# Acoustic axes: notes in the margin of the local theorem

## The statement

**Premises.** The crystal is uniform, linear, lossless and purely elastic; piezoelectric coupling is left out. Repeated indices are summed. A plane wave with unit wave normal $\mathbf n$, polarisation $\mathbf a$ and phase speed $v$ turns $\rho\ddot u_i=C_{ijkl}\,\partial_j\partial_l u_k$ into

$$\Gamma_{ik}(\mathbf n)\,a_k=\lambda a_i,\qquad \Gamma_{ik}=C_{ijkl}n_jn_l,\qquad \lambda=\rho v^2 .$$

The strain energy is positive definite, so $\lambda>0$. At an *acoustic axis* $\mathbf n_0$ two eigenvalues equal $\lambda_0$, and the third, $\lambda_3$, differs from them.

**Conventions.** $\mathbf e_1,\mathbf e_2$ are real orthonormal vectors spanning the degenerate eigenspace, and $\mathbf e_3=\mathbf e_1\times\mathbf e_2$. It is assumed that $\mathbf e_3\cdot\mathbf n_0\neq0$, and the pair is ordered so that $\mathbf e_3\cdot\mathbf n_0>0$. With the $\mathbf e_a$ held fixed and the components of $\mathbf n$ treated as independent, define at $\mathbf n_0$

$$\mathbf p=\tfrac12\nabla_{\mathbf n}\left(\mathbf e_1\Gamma\mathbf e_1-\mathbf e_2\Gamma\mathbf e_2\right),\quad \mathbf q=\nabla_{\mathbf n}\left(\mathbf e_1\Gamma\mathbf e_2\right),\quad \mathbf s=\tfrac12\nabla_{\mathbf n}\left(\mathbf e_1\Gamma\mathbf e_1+\mathbf e_2\Gamma\mathbf e_2\right).$$

**Theorem.** Let $\mathbf n=\mathbf n_0+\boldsymbol\delta+O(\delta^2)$ with $\boldsymbol\delta\perp\mathbf n_0$.

1. The two sheets that meet at $\mathbf n_0$ are
$$\lambda_\pm=\lambda_0+\mathbf s\cdot\boldsymbol\delta\pm\sqrt{(\mathbf p\cdot\boldsymbol\delta)^2+(\mathbf q\cdot\boldsymbol\delta)^2}+O(\delta^2).$$
2. If $D=\mathbf n_0\cdot(\mathbf p\times\mathbf q)\neq0$, the contact is conical, its polarisation index is $\tfrac12\,\mathrm{sgn}\,D$, and it survives every sufficiently small change of $C_{ijkl}$.
3. If $\mathbf p=\mathbf q=0$ and the quadratic terms of the splitting have no common zero direction, the index is $-1$, $0$ or $+1$. A small change that leaves conical contacts alone splits a contact of index $\pm1$ into at least two; one of index 0 can split or vanish.

The case of parallel $\mathbf p,\mathbf q$ that are not both zero lies outside the statement.

## Comments

**"with the components of n treated as independent"**: A gradient in free components might seem to need projection onto the tangent plane. It does not. Each $\mathbf e_a\Gamma\mathbf e_b$ is homogeneous of degree 2 in $\mathbf n$, so Euler's theorem gives

$$\mathbf n_0\cdot\nabla(\mathbf e_a\Gamma\mathbf e_b)=2\,\mathbf e_a\Gamma(\mathbf n_0)\mathbf e_b=2\lambda_0\delta_{ab}.$$

Hence $\mathbf n_0\cdot\mathbf p=\mathbf n_0\cdot\mathbf q=0$. Both vectors are tangent already, $\mathbf p\times\mathbf q$ is parallel to $\mathbf n_0$, and $D\ne0$ is the same condition as $\mathbf p\times\mathbf q\neq0$.

**"the two sheets"**: Why may a $3\times3$ problem be replaced by a $2\times2$ one? Since $\lambda_3\ne\lambda_0$, the projector onto the two eigenvectors belonging to the close pair is a smooth function of $\mathbf n$ and of $C_{ijkl}$ near the contact. Project $\mathbf e_1,\mathbf e_2$ with it and orthonormalise. This gives smooth vectors $\mathbf f_a$ with $\mathbf f_a(\mathbf n_0)=\mathbf e_a$, and the matrix $h_{ab}=\mathbf f_a\Gamma\mathbf f_b$ has the two close eigenvalues as its own.

To first order $d\mathbf f_a=A_{ab}\mathbf e_b+B_a\mathbf e_3$, with sums over $b=1,2$, and orthonormality makes $A$ antisymmetric. Therefore

$$dh_{ab}=\mathbf e_a\,d\Gamma\,\mathbf e_b+\lambda_0(A_{ab}+A_{ba})=\mathbf e_a\,d\Gamma\,\mathbf e_b .$$

The motion of the basis drops out at this order, and fixed vectors suffice in the definitions of $\mathbf p$, $\mathbf q$ and $\mathbf s$.

**"the square root"**: Split $h$ into its mean and its traceless part,

$$h=m\,\mathbb 1+\begin{pmatrix}F&G\\G&-F\end{pmatrix},\qquad F=\mathbf p\cdot\boldsymbol\delta+O(\delta^2),\quad G=\mathbf q\cdot\boldsymbol\delta+O(\delta^2).$$

The traceless part squares to $(F^2+G^2)\mathbb 1$, so the eigenvalues are $m\pm\sqrt{F^2+G^2}$, where $m=\lambda_0+\mathbf s\cdot\boldsymbol\delta+O(\delta^2)$. This is part 1. The full splitting is twice the root. Because $v=\sqrt{\lambda/\rho}$, the relative speed difference is, to first order,

$$\frac{v_+-v_-}{v_0}=\frac{\lambda_+-\lambda_-}{2\lambda_0}=\frac{\sqrt{(\mathbf p\cdot\boldsymbol\delta)^2+(\mathbf q\cdot\boldsymbol\delta)^2}}{\lambda_0}.$$

**"conical"**: Take tangent unit vectors with $\mathbf t_1\times\mathbf t_2=\mathbf n_0$. The linear map $\boldsymbol\delta\mapsto(\mathbf p\cdot\boldsymbol\delta,\mathbf q\cdot\boldsymbol\delta)$ has determinant $p_1q_2-p_2q_1=D$. For $D\neq0$ it is invertible, so the first-order splitting grows linearly in every direction, and its contours are ellipses. The term $\mathbf s\cdot\boldsymbol\delta$ tilts both sheets together and does not affect the splitting.

**"polarisation index"**: The index counts the turns of a polarisation line, from $\mathbf e_1$ towards $\mathbf e_2$, while $\mathbf n$ makes one small right-handed circuit about $\mathbf n_0$. Write $(F,G)=r(\cos\chi,\sin\chi)$. The upper sheet has the eigenvector

$$\cos\tfrac{\chi}{2}\,\mathbf f_1+\sin\tfrac{\chi}{2}\,\mathbf f_2,$$

and the lower sheet has the perpendicular one, so both sheets share one index. Half a turn is admissible, because $\mathbf a$ and $-\mathbf a$ describe the same polarisation line.

On the circuit $\boldsymbol\delta=\varepsilon(\mathbf t_1\cos\varphi+\mathbf t_2\sin\varphi)$ the linear terms give

$$\frac{d\chi}{d\varphi}=\frac{F\,G_\varphi-G\,F_\varphi}{F^2+G^2}=\frac{\varepsilon^2D}{F^2+G^2},$$

where the subscript denotes a derivative. The rate has the sign of $D$ throughout. An invertible linear map sends the circle to an ellipse traversed once, so $\chi$ changes by $2\pi\,\mathrm{sgn}\,D$ and the polarisation angle $\chi/2$ by $\pi\,\mathrm{sgn}\,D$. The index is $\tfrac12\,\mathrm{sgn}\,D$. The omitted terms are $O(\varepsilon^2)$, while the length of the linear part of $(F,G)$ is at least a positive constant times $\varepsilon$. On a small enough circuit they cannot change the winding number.

**"ordered so that"**: The sign of $D$ has no meaning until the basis is oriented. Exchanging $\mathbf e_1$ and $\mathbf e_2$ sends $\mathbf p$ to $-\mathbf p$, keeps $\mathbf q$, and reverses $D$. The condition $\mathbf e_3\cdot\mathbf n_0>0$ removes this freedom: after projection onto the tangent plane, a turn from $\mathbf e_1$ to $\mathbf e_2$ is right-handed about $\mathbf n_0$.

The remaining freedom is a rotation by an angle $\alpha$ within the eigenspace. It gives

$$\mathbf p'=\mathbf p\cos2\alpha+\mathbf q\sin2\alpha,\qquad \mathbf q'=-\mathbf p\sin2\alpha+\mathbf q\cos2\alpha,$$

and so $\mathbf p'\times\mathbf q'=\mathbf p\times\mathbf q$.

At the opposite end $-\mathbf n_0$ both gradients change sign, and the convention also exchanges the two basis vectors. Together these steps reverse $\mathbf p\times\mathbf q$. The reversal of $\mathbf n_0$ compensates for it, so both ends of an axis carry the same index.

**"survives"**: Let $C_{ijkl}$ become $C_{ijkl}+\eta C'_{ijkl}$. A contact requires $F=0$ and $G=0$, two equations for the two components of $\boldsymbol\delta$. Their Jacobian at the original contact is $D\neq0$. By the implicit function theorem there is, for small $\eta$, one solution near $\boldsymbol\delta=0$. With $\Gamma'_{ik}=C'_{ijkl}n_{0j}n_{0l}$ and

$$F_C=\tfrac12(\mathbf e_1\Gamma'\mathbf e_1-\mathbf e_2\Gamma'\mathbf e_2),\qquad G_C=\mathbf e_1\Gamma'\mathbf e_2,$$

the conditions $\mathbf p\cdot\boldsymbol\delta=-\eta F_C$ and $\mathbf q\cdot\boldsymbol\delta=-\eta G_C$ are solved by

$$\boldsymbol\delta=\frac{\eta}{D}\,\mathbf n_0\times\left(F_C\,\mathbf q-G_C\,\mathbf p\right).$$

The axis moves by an amount linear in $\eta$. Its $D$ varies continuously and keeps its sign for small $\eta$, so the index stays the same.

**"the quadratic terms"**: When $\mathbf p=\mathbf q=0$, the first nonzero parts of $F$ and $G$ can be quadratic forms $Q_1(\boldsymbol\delta)$ and $Q_2(\boldsymbol\delta)$. Fixed vectors no longer suffice here. Let $V_a=\mathbf e_a\,d\Gamma\,\mathbf e_3$ be the first-order coupling to the third wave. Eliminating the $\mathbf e_3$ component from the eigenvalue equation adds $-V_aV_b/(\lambda_3-\lambda_0)$ to the $2\times2$ block at second order, and this belongs in $Q_1$ and $Q_2$.

**"−1, 0 or +1"**: Quadratic forms obey $Q_i(-\boldsymbol\delta)=Q_i(\boldsymbol\delta)$. Half a circuit of $\boldsymbol\delta$ already closes the path of $(Q_1,Q_2)$ and winds it $k$ times, with $k$ an integer. The full circuit winds it $2k$ times, and the polarisation index is half of that, namely $k$.

If $Q_1$ is not identically zero, it has at most four zeros on the circle. Winding $2k$ times needs at least $4|k|$ zeros, so $|k|\le1$. If $Q_1$ vanishes identically, $Q_2$ has no zero on the circle and $k=0$.

**"splits"**: Fix a small circle around the tangent contact. A small enough change of $C_{ijkl}$ creates no degeneracy on the circle, so the winding there is preserved. If all contacts inside are then conical, with $N_+$ of index $+\tfrac12$ and $N_-$ of index $-\tfrac12$, their indices must add up to the old one:

$$N_+-N_-=2k .$$

For $k=\pm1$ at least two contacts remain. For $k=0$ the numbers are equal and may both be zero. Two local models, with tangent coordinates $x,y$, positive constants $\kappa,\kappa'$ and a perturbation $\eta$, show both outcomes.

- $F=\kappa(x^2-y^2)+\eta,\ G=2\kappa xy$ has $k=1$. For $\eta<0$ the contacts lie at $x=\pm\sqrt{-\eta/\kappa},\ y=0$. The Jacobian $4\kappa^2(x^2+y^2)$ is positive at both, so each has index $+\tfrac12$. They separate as $\sqrt{|\eta|}$, in contrast to the linear drift of a conical axis.
- $F=\kappa(x^2+y^2)+\eta,\ G=\kappa'xy$ has $k=0$. For $\eta>0$ there is no contact. For $\eta<0$ there are four, two on each coordinate axis. The Jacobian $2\kappa\kappa'(x^2-y^2)$ makes two of them positive and two negative.

## Preparing the trigonal case

**"Where do the vectors come from in quartz?"**: Take $x_3$ along the threefold axis and $x_1$ along a twofold axis. In Voigt notation $C_{24}=-C_{14}$, $C_{56}=C_{14}$ and $C_{66}=\tfrac12(C_{11}-C_{12})$. Then

$$\begin{aligned}
\Gamma_{11}&=C_{11}n_1^2+C_{66}n_2^2+C_{44}n_3^2+2C_{14}n_2n_3,\\
\Gamma_{22}&=C_{66}n_1^2+C_{11}n_2^2+C_{44}n_3^2-2C_{14}n_2n_3,\\
\Gamma_{33}&=C_{44}(n_1^2+n_2^2)+C_{33}n_3^2,\\
\Gamma_{12}&=(C_{12}+C_{66})n_1n_2+2C_{14}n_1n_3,\\
\Gamma_{13}&=(C_{13}+C_{44})n_1n_3+2C_{14}n_1n_2,\\
\Gamma_{23}&=(C_{13}+C_{44})n_2n_3+C_{14}(n_1^2-n_2^2).
\end{aligned}$$

On the threefold axis $\mathbf e_1=\hat{\mathbf x}_1$ and $\mathbf e_2=\hat{\mathbf x}_2$ give $\mathbf p=2C_{14}\hat{\mathbf x}_2$ and $\mathbf q=2C_{14}\hat{\mathbf x}_1$. Hence $D=-4C_{14}^2$: for $C_{14}\ne0$ and $C_{33}\neq C_{44}$ this axis is conical with index $-\tfrac12$.

**"And off the axis?"**: In the plane $n_1=0$ put $\mathbf n=(0,s,c)$ with $s=\sin\theta$, $c=\cos\theta$. Then $\Gamma_{12}=\Gamma_{13}=0$, and the wave polarised along $x_1$ has $\lambda_x=\Gamma_{11}$. It meets one of the two other waves when $(\Gamma_{22}-\lambda_x)(\Gamma_{33}-\lambda_x)=\Gamma_{23}^2$. Dividing by $sc^3$, with $t=\tan\theta$, removes the root on the threefold axis and leaves

$$\left[(C_{11}-C_{66})t-4C_{14}\right]\left[(C_{44}-C_{66})t^2-2C_{14}t+C_{33}-C_{44}\right]=t\,(C_{13}+C_{44}-C_{14}t)^2 .$$

At a root, set $a=\Gamma_{22}-\lambda_x$ and $K=\Gamma_{23}$. The basis is

$$\mathbf e_1=\hat{\mathbf x}_1,\qquad \mathbf e_2=(0,w_2,w_3)=\frac{(0,K,-a)}{\sqrt{a^2+K^2}},\qquad \mathbf e_3=\frac{(0,a,K)}{\sqrt{a^2+K^2}},$$

valid if $as+Kc>0$. The trace gives $\lambda_3-\lambda_0=\Gamma_{22}+\Gamma_{33}-2\lambda_x$.

Reflection $n_1\to-n_1$ leaves $F$ even and $G$ odd. So $\mathbf p=P\,\mathbf m$ with $\mathbf m=(0,c,-s)$, the direction of increasing $\theta$, and $\mathbf q=Q\,\hat{\mathbf x}_1$, where

$$\begin{aligned}
P&=\tfrac12\frac{d}{d\theta}\left[\Gamma_{11}-w_2^2\Gamma_{22}-2w_2w_3\Gamma_{23}-w_3^2\Gamma_{33}\right]_{w\ \text{fixed}},\\
Q&=w_2\left[(C_{12}+C_{66})s+2C_{14}c\right]+w_3\left[(C_{13}+C_{44})c+2C_{14}s\right].
\end{aligned}$$

Since $\mathbf m\times\hat{\mathbf x}_1=-\mathbf n_0$, the determinant is $D=-PQ$.

If $C_{14}$ alone changes, $G_C=0$ and $F_C=sc(1+w_2^2)+s^2w_2w_3$. The shift formula reduces to $d\theta/dC_{14}=-F_C/P$.

## Numerical illustration: an off-axis contact in a quartz model

The compiled values of Xie (2023) for quartz at 298 K are $C_{11}=$ 86.79, $C_{12}=$ 6.986, $C_{13}=$ 11.75, $C_{33}=$ 105.49 and $C_{44}=$ 58.32 GPa. The remaining constant is an assumed parameter, $C_{14}=$ 18 GPa, with the axes oriented so that it is positive. The results below therefore belong to this model.

The cubic has a root at $t=$ 2.246, that is, at $\theta=$ 66.00° from the threefold axis. There $\lambda_0=$ 56.3 GPa and $\lambda_3-\lambda_0=$ 22.2 GPa. The gap is positive, so the two slower waves touch. The orientation condition $as+Kc>0$ holds. The slopes per radian are

$$P=\text{−49.0 GPa},\qquad Q=\text{−7.66 GPa},$$

and $D=-PQ=$ −376 GPa². It is negative: the contact is conical with index $-\tfrac12$.

For a wave normal tilted by 0.1° from the contact, the first-order formulas give:

| Tilt | $\lambda_+-\lambda_-$ (GPa) | $(v_+-v_-)/v_0$ |
|---|---|---|
| within the plane $n_1=0$ | 0.171 | 0.00152 |
| towards $x_1$ | 0.0267 | 2.37 × 10⁻⁴ |

The cone is steeper within the plane than across it, by the factor $|P/Q|=$ 6.40. Raising $C_{14}$ moves the contact at the initial rate of 0.142° per GPa away from the threefold axis. The contact is displaced and keeps its index, as its nonzero $D$ requires for small changes.

The full splitting $\lambda_+-\lambda_-$, from the eigenvalues of $\Gamma$, is set against the first-order formula for wave normals tilted from the contact, either within the plane $n_1=0$ towards larger $\theta$ or towards $x_1$, with $C_{14}$ held at 18 GPa and the other constants as above. At small tilts each full curve follows its straight line. Farther out it falls slightly below the line within the plane, but rises well above it towards $x_1$, where the linear term is weak.

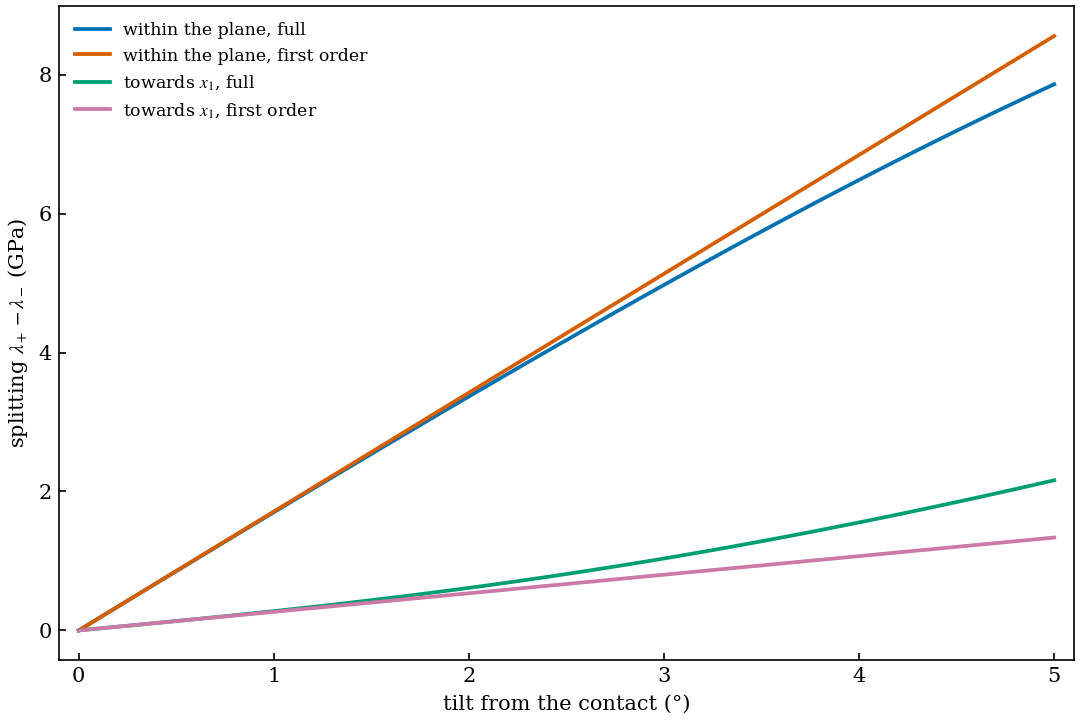

